# Slotting a ground shield: the wrong slot direction and its repair

Under the premises below, slots that run parallel to the current of a circular coil leave the eddy loss of its shield unchanged. The attempt shown here predicts a large reduction from such slots, and it is **wrong**.

## Model and reference loss

The shield is a disc of radius $a$ and sheet resistance $R_s$ in the plane $z=0$, coaxial with the coil. The premises are:

- The coil field is uniform and points along $z$, with peak amplitude $B$ and time factor $e^{j\omega t}$.
- Eddy currents are weak: their own magnetic field is dropped, and they are uniform through the thickness. The sheet current is $\mathbf E/R_s$, and the time-averaged loss per area is $|\mathbf E|^2/(2R_s)$.
- Slots have zero width. No conduction or displacement current crosses them or enters the substrate, and the ground ties close no loop.
- The strips have width $s=a/N$, with integer $N\gg1$.

In the solid disc, symmetry makes the electric field azimuthal. Faraday's law on a circle of radius $r$ reads $2\pi rE_\varphi=-j\omega B\pi r^2$, so

$$E_\varphi=-\frac{j\omega Br}{2}. \tag{1}$$

The reference loss is

$$P_0=\int_0^a\frac{\omega^2B^2r^2}{8R_s}\,2\pi r\,dr=\frac{\pi\omega^2B^2a^4}{16R_s}. \tag{2}$$

## The wrong attempt

Cut concentric slots that follow the coil current. This gives $N$ rings with mean radii $r_k=(k-\tfrac12)s$. Let $u=r-r_k$ be the distance from the centre line of ring $k$.

"Each ring is insulated from its neighbours, so it carries no net current":

$$I_k=\frac1{R_s}\int_{-s/2}^{s/2}E_\varphi\,du=0. \tag{W1}$$

"A narrow ring is then a straight strip with $dE_\varphi/du=-j\omega B$ and zero mean field":

$$E_\varphi=-j\omega Bu. \tag{W2}$$

"The mean of $u^2$ is $s^2/12$, and the rings cover the area $\pi a^2$":

$$\frac{P}{P_0}=\frac{\pi\omega^2B^2a^2s^2/(24R_s)}{P_0}=\frac{2s^2}{3a^2}\quad\text{(wrong for rings)}. \tag{W3}$$

## The symptom

Follow the centre line of one ring. It is a closed path, and (W2) makes the field zero at every point of it. Yet it encloses the flux $B\pi r_k^2$, so Faraday's law demands

$$\oint\mathbf E\cdot d\boldsymbol\ell=-j\omega B\pi r_k^2\ne0.$$

The attempt has lost the voltage induced around the ring.

The current pattern gives the same warning. A slot imposes one condition: no current crosses it. The current of the solid disc has no radial component, so it already meets this condition on every concentric slot. Such slots cannot change it.

## The faulty line

The fault is (W1). Insulation stops current from passing between rings, but a closed ring can carry a net current around itself. Equation (1) still holds in each ring and gives

$$I_k=-\frac{j\omega Br_ks}{2R_s}.$$

Lines (W2) and (W3) inherit the fault. The true loss follows by integrating over each ring, from $(k-1)s$ to $ks$:

$$P_{\rm rings}=\frac{\pi\omega^2B^2s^4}{16R_s}\sum_{k=1}^{N}\left[k^4-(k-1)^4\right]=P_0. \tag{3}$$

The sum telescopes to $N^4$, so the rings save nothing, whatever their width.

## The mended derivation

The slots must cut across the circular current paths. Run straight slots along $y$ at $x=0,\pm s,\pm2s,\dots$, which severs every circle about the axis. Now let $u$ be the distance along $x$ from a strip's centre line.

For $s\ll a$, treat each strip as long and drop its end regions, where the current turns around. The field then lies along $y$, and Faraday's law gives

$$\frac{dE_y}{du}=-j\omega B,\qquad E_y=-j\omega Bu+C.$$

The net current along the strip is $Cs/R_s$. This strip has open ends, so charge conservation forces that current to vanish, and $C=0$. Current flows along one edge and returns along the other. The loss per unit length is

$$P'=\int_{-s/2}^{s/2}\frac{\omega^2B^2u^2}{2R_s}\,du=\frac{\omega^2B^2s^3}{24R_s}.$$

The total strip length is the area divided by the width, $\pi a^2/s$. Hence

$$P_{\rm strips}=\frac{\pi\omega^2B^2a^2s^2}{24R_s},\qquad\boxed{\frac{P_{\rm strips}}{P_0}=\frac{2s^2}{3a^2}}. \tag{4}$$

The factor in (W3) thus belongs to open-ended strips. The attempt applied it to closed ones.

## Size of the error at 5 GHz

Take a model n+ diffusion shield with assumed values $R_s=$ 50 Ω per square, $a=$ 100 µm and $s=$ 5 µm. Assume that a peak coil current $I_c=$ 10 mA produces $B=$ 0.1 mT.

To check the weak-eddy premise at the centre of the solid disc, add the fields $\mu_0\,dI/(2r)$ of its circular currents. Their sum has magnitude $\mu_0\omega aB/(4R_s)$, which is 2.0% of the applied field.

A shield loss $P$ adds the series resistance $\Delta R=2P/I_c^2$ to the coil. The model gives:

| Layout | $P/P_0$ | Loss | $\Delta R$ (Ω) |
|---|---|---|---|
| Solid disc, (2) | 1 | 3.88 µW | 0.0775 |
| Rings, wrong claim (W3) | 0.00167 | 6.46 nW | 1.29 × 10⁻⁴ |
| Rings, correct (3) | 1 | 3.88 µW | 0.0775 |
| Straight open strips, (4) | 0.00167 | 6.46 nW | 1.29 × 10⁻⁴ |

In the outermost ring, the attempt overlooks an induced voltage of 93.8 mV peak. For the whole shield, it underestimates the loss by the factor

$$\frac{P_{\rm rings}}{P_{\rm strips}}=\frac{3a^2}{2s^2},$$

which is 600 here, or 27.8 dB. Within the premises, this factor is independent of frequency, field and sheet resistance. Halving $s$ quarters the loss of open strips and leaves that of closed rings unchanged, so it quadruples the error.

The gap between the flat line of the closed rings and the sloping line of the open strips is the error of the attempt, and it widens as $s$ shrinks. The lines show $P/P_0$ from (3) and (4) against the width $s$ on logarithmic axes, at fixed $a=$ 100 µm. At the marked width $s=$ 5 µm, the wrong claim (W3) puts the rings on the lower line, a factor of 600 below their true loss.

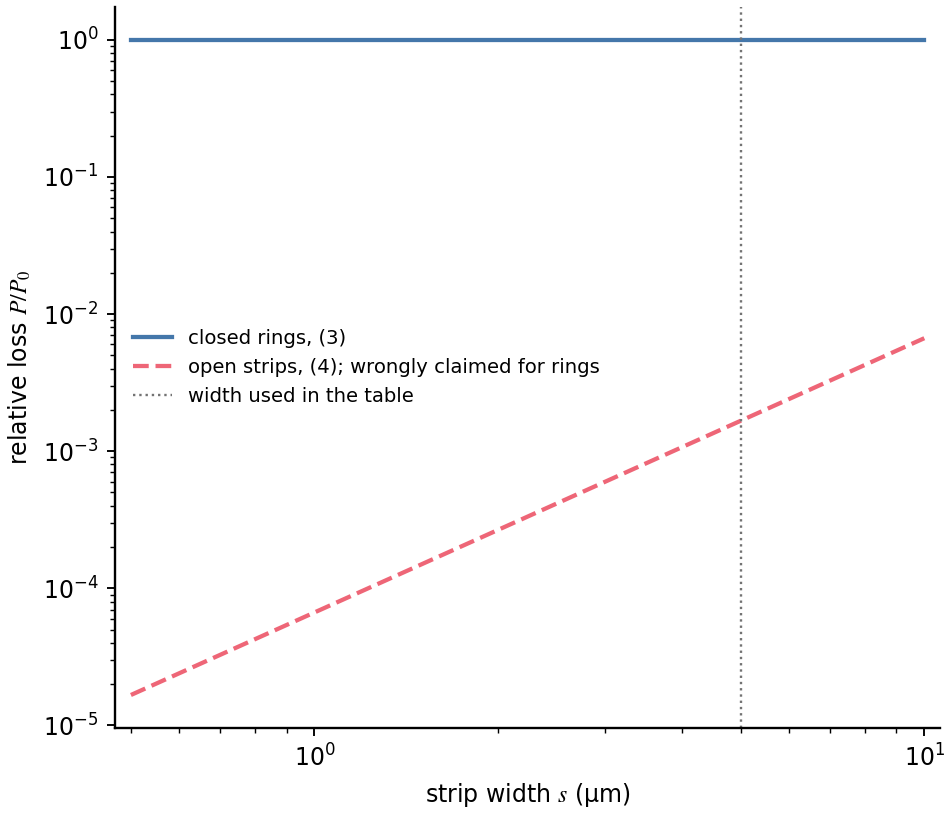

